Overetch needed to clear a conformal film from a sloped step

A film of thickness h covers a dielectric step of height s whose side rises at angle a from the horizontal. The film is etched straight down. The flat areas clear first, and some film stays at the step. The task is to find how much longer the etch must run. At each line marked "Predict", cover the text below it and write down your answer before reading on.

1. Premises and conventions

Let x be the horizontal coordinate across the step and y the height. Nothing varies along the third direction. The dielectric fills every point with y ≤ g(x), where

g(x) = 0 for x ≤ 0 (lower flat),
g(x) = x tan a for 0 ≤ x ≤ w (slope),
g(x) = s for x ≥ w (upper flat),

with w = s cot a, the horizontal width of the slope. The angle satisfies 0 < a < π/2; the vertical wall a = π/2 is treated in section 7. The point x = 0 is called the foot, and the point (w, s) the upper corner. Both flats continue without limit, so no second step contributes film.

Three premises define the model.

P1. The film is conformal: it consists of all points outside the dielectric whose distance to the nearest dielectric point is at most h.

P2. Etching is vertical: in a time dt the film surface in each column x drops by R dt. The rate R is the same for every column and every surface tilt, and there is no lateral etching.

P3. The dielectric is not etched.

The flats are said to clear when no film is left on the upper flat and on the part x ≤ −h of the lower flat. The overetch fraction F is the extra time after the flats have cleared, divided by the time needed to clear the flats.

2. From time to thickness

Let T(x) be the vertical thickness of the film in column x, measured from the dielectric surface up to the film surface. By P2 this column clears at the time

t(x) = T(x)/R.

Predict: which single property of T(x) fixes the end of the etch?

It is the largest value, T_max. The step is clear when the slowest column is clear, at T_max/R. If the film has vertical thickness h on the upper flat and on the lower flat at x ≤ −h, which section 3 confirms, the flats clear at h/R. Therefore

F = (T_max/R − h/R)/(h/R) = T_max/h − 1.

The rate R cancels. What remains is a problem of geometry: find the largest vertical thickness of a conformal film.

3. The film surface above a given column

Fix a column x and ask how high the film reaches. A point (x, y) belongs to the film or the dielectric if some dielectric point lies within distance h of it. Write that dielectric point as (x + d, z), with z ≤ g(x + d). The condition is

d² + (y − z)² ≤ h².

For a given sideways offset d, with |d| ≤ h, the greatest allowed y is z + √(h² − d²). It is greatest when z is as high as the dielectric permits, z = g(x + d). The film therefore reaches up to

H(x) = max over |d| ≤ h of [ g(x + d) + √(h² − d²) ].

The maximum exists because g is continuous and the range of d is closed and bounded.

The film has no gap below H(x). If (x, y) lies within h of a dielectric point, lower both points by the same amount. Their distance is unchanged, and the lowered dielectric point is still in the dielectric, because the dielectric fills everything below g. So the column is filled from g(x) to H(x), and

T(x) = max over |d| ≤ h of [ g(x + d) − g(x) + √(h² − d²) ].   (1)

The first two terms are the rise of the dielectric between column x and a column at offset d. The root is the height that a circle of radius h around the dielectric point adds.

Predict: what does (1) give on the flats?

On the upper flat, x ≥ w, the rise is zero or negative for every d. The choice d = 0 gives h, and no other choice gives more. Hence T = h. On the lower flat at x ≤ −h, every column within reach has g = 0, so the rise is zero and again T = h. This confirms the flat clearing time h/R.

4. Which column clears last?

Predict: is the thickest column at the upper corner, in the middle of the slope, or at the foot? Look for the place from which the dielectric rises most within a given sideways distance.

Take an offset d ≥ 0. The function g never climbs more steeply than tan a, and its total climb is s. So for every x,

g(x + d) − g(x) ≤ min(d tan a, s).

For d < 0 the rise is at most zero, because g never decreases with x.

Now put x = 0. For d ≥ 0 the rise is g(d) − g(0) = min(d tan a, s), which equals the bound. For d < 0 the rise is zero, which also equals the bound. Thus for each d separately, the bracket in (1) at any column x is no larger than the bracket at the foot. The same then holds for the maxima:

T(x) ≤ T(0) for every x.

No column is thicker than the one at the foot, so T_max = T(0).

Negative offsets can be dropped at the foot, since they give √(h² − d²) < h while d = 0 gives h. What remains is

T_max = max over 0 ≤ d ≤ h of [ min(d tan a, s) + √(h² − d²) ].   (2)

5. Solving the maximum

The two entries of the minimum are equal at d = w. For d > w, if such offsets lie within reach, the bracket is s + √(h² − d²), which falls as d grows. Nothing is gained beyond the upper corner. It is enough to search 0 ≤ d ≤ w, with d ≤ h as well, where the bracket is

f(d) = d tan a + √(h² − d²).

Predict: the root suggests a trigonometric substitution. Which one, and what does f become?

Set d = h sin θ with 0 ≤ θ ≤ π/2. Then √(h² − d²) = h cos θ, and

f = h (sin θ tan a + cos θ)
  = h (sin θ sin a + cos θ cos a)/cos a
  = h cos(a − θ)/cos a.   (3)

The cosine is largest when its argument is zero. So f increases strictly while θ < a, reaches h/cos a = h sec a at θ = a, and decreases strictly afterwards. In terms of the offset, the peak lies at d = h sin a.

Predict: when is this peak out of reach?

The peak can be used if it lies on the slope, that is, if h sin a ≤ w = s cot a. Multiplying by tan a, which is positive, turns this into

s ≥ h sin a tan a.

Case 1, s ≥ h sin a tan a. The peak is available, and T_max = h sec a.

Case 2, s < h sin a tan a. Now w < h sin a, so f is still rising when the slope ends. The best offset is d = w, the upper corner. Since w < h, the root is real, and

T_max = f(w) = s + √(h² − s² cot² a).

Dividing by h and subtracting 1 gives the result:

F = sec a − 1   if s ≥ h sin a tan a,   (4a)
F = s/h + √(1 − (s/h)² cot² a) − 1   if s < h sin a tan a.   (4b)

In case 1 the step height has dropped out. The foot column is then set by a dielectric point partway up the slope, and adding more slope above that point changes nothing. In case 2 the height enters because the film above the foot is set by the upper corner.

6. Two checks on the result

First check: do the cases join?

Predict: compute (4b) at the border s/h = sin a tan a before reading on.

There (s/h) cot a = sin a, so the root is √(1 − sin² a) = cos a. Then

F = sin a tan a + cos a − 1 = (sin² a + cos² a)/cos a − 1 = sec a − 1.

The values agree. The slopes agree too. With r = s/h, the derivative of (4b) is

dF/dr = 1 − r cot² a/√(1 − r² cot² a).

At the border, r cot² a = sin a cot a = cos a, and the root is also cos a, so dF/dr = 0. That matches (4a), which does not depend on r. At fixed angle, F rises with step height and levels off without a kink.

Second check: is the claimed surface point really at distance h from the dielectric?

Take the point (0, T) above the foot. Its squared distance to the slope point (v, v tan a) is

q(v) = v² + (T − v tan a)²,

with derivative

q′(v) = 2 (v sec² a − T tan a).

This vanishes at v = T sin a cos a.

In case 1, T = h sec a, so the nearest slope point is at v = h sin a, which lies on the slope. The distance from (0, T) to the slope line is T cos a = h, as required.

In case 2, write w = h sin θ with θ < a. By (3), T = h cos(a − θ)/cos a, so q would be smallest at v = h sin a cos(a − θ). The identity

sin θ = sin[a − (a − θ)] = sin a cos(a − θ) − cos a sin(a − θ)

shows that w = h sin θ is smaller than this v. So q falls all the way along the slope, and its smallest value is at the upper corner:

q(w) = w² + (T − s)² = w² + (h² − w²) = h².

Again the distance is h.

The flats do not come closer. Points of the lower flat are at least T from (0, T), and T > h. In case 2, T > s, and points of the upper flat beyond the corner have the same height difference T − s but a greater horizontal offset. In case 1 the upper flat lies below the extended slope line, whose distance from (0, T) is already h. Both surface points therefore satisfy P1.

7. The vertical wall

For a = π/2 the dielectric jumps from g = 0 at x < 0 to g = s at x ≥ 0.

Predict: what is the thickness just in front of the wall?

Take a column at a small distance b in front of the wall, with 0 < b < h. The closest offset that reaches the upper level is d = b, and it gives the thickness s + √(h² − b²) if this exceeds h. As b tends to zero, the thickness tends to s + h. No column exceeds s + h, because the rise is at most s and the root at most h. So s + h is the least upper bound of the thickness, and the overetch fraction that clears every column is

F = s/h.

Formula (4b) gives the same value, since cot a tends to zero as a tends to π/2. It is the right branch to use: sin a tan a grows without bound in this limit, so any fixed s/h ends up in case 2.

8. Two bounds from the same maximum

Predict: can you bound F without deciding which case applies?

Return to (2). Since min(d tan a, s) ≤ d tan a, the bracket is at most f(d), which is at most h sec a. Since min(d tan a, s) ≤ s and the root is at most h, the bracket is also at most s + h. Therefore

F ≤ sec a − 1 and F ≤ s/h.   (5)

Suppose a process allows an overetch fraction p. By (5), the step clears if either of two conditions is met: s ≤ p h, whatever the slope, or cos a ≥ 1/(1 + p), whatever the height. If neither is met, (4) decides.

9. Where the last film sits

The two cases differ in where the last film lies as well as in when it clears.

Predict: in case 1, is the last film a line at the foot or a strip?

Take a column on the slope with 0 ≤ x ≤ w − h sin a. The offset d = h sin a still ends on the slope, so the rise is h sin a tan a and the bracket in (1) equals h sec a. These columns are as thick as the foot column. Outside this interval, the offset h sin a gives a smaller rise, and every other offset gives less than h sec a because the peak of f is unique. So in case 1 the last film is a strip of horizontal width

s cot a − h sin a,

which starts at the foot and clears all at once.

In case 2 the bracket in (2) has its unique maximum at d = w, where the rise equals the full height s. A rise of s over a horizontal distance w is possible only from x = 0. So the last film is a line along the foot.

10. The slope at which the case changes

For a given ratio r = s/h, the border between the cases is at sin a tan a = r. Both factors increase with a, so there is one border angle a_c, with case 1 at or below it and case 2 above it.

Predict: which variable turns this condition into a quadratic equation?

Use c = cos a_c. Then

sin a_c tan a_c = (1 − c²)/c = 1/c − c = r,

which gives c² + r c − 1 = 0. The product of the two roots is −1, so one is positive, and a cosine in this range must be positive:

cos a_c = (√(r² + 4) − r)/2.   (6)

Each curve for a sloped side levels off where it meets the border between the cases, while the line for the vertical wall keeps rising. Plotted is the overetch fraction F against s/h, with the slope angle held at 45°, 60° and 70° and for the vertical wall; the border curve is sec a_c − 1 with a_c from (6). The steeper the side, the higher the step at which its height ceases to matter.

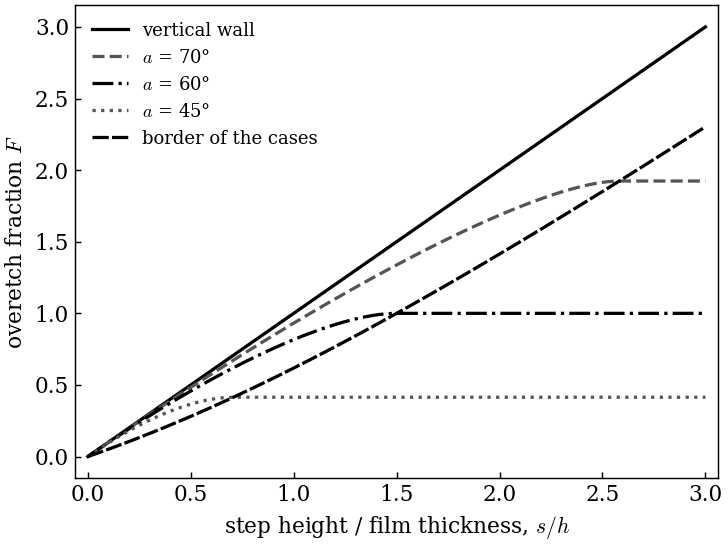

11. The procedure in short

Compute r = s/h and compare it with sin a tan a. If r is at least as large, use (4a); otherwise use (4b). Multiply F by the flat clearing time h/R to obtain the extra time. These formulas hold under P1 to P3 for a single step between unlimited flats.

12. Numerical illustration: tungsten over a tapered dielectric step

Consider a model tungsten film of thickness h = 400 nm over a dielectric step of height s = 500 nm with slope angle a = 70°. The vertical etch rate is an assumed 5 nm/s. It sets the times below but not the overetch fraction.

Predict: which case applies?

The border height is h sin a tan a = 1030 nm. The step is lower than this, so case 2 applies. Equation (6) agrees: with r = 1.25 the case changes at a_c = 56.3°, and the given slope is steeper.

The horizontal width of the slope is w = s cot a = 182 nm. The thickness at the foot is

T_max = s + √(h² − w²) = 856 nm,

and the overetch fraction is

F = T_max/h − 1 = 1.14.

The bounds in (5) are sec a − 1 = 1.92 and s/h = 1.25; F lies below both, as it must.

The flats clear after h/R = 80 s. The step needs a further F h/R = 91.2 s, so the whole etch takes 171 s. The last tungsten to clear in this model is a line along the foot of the step.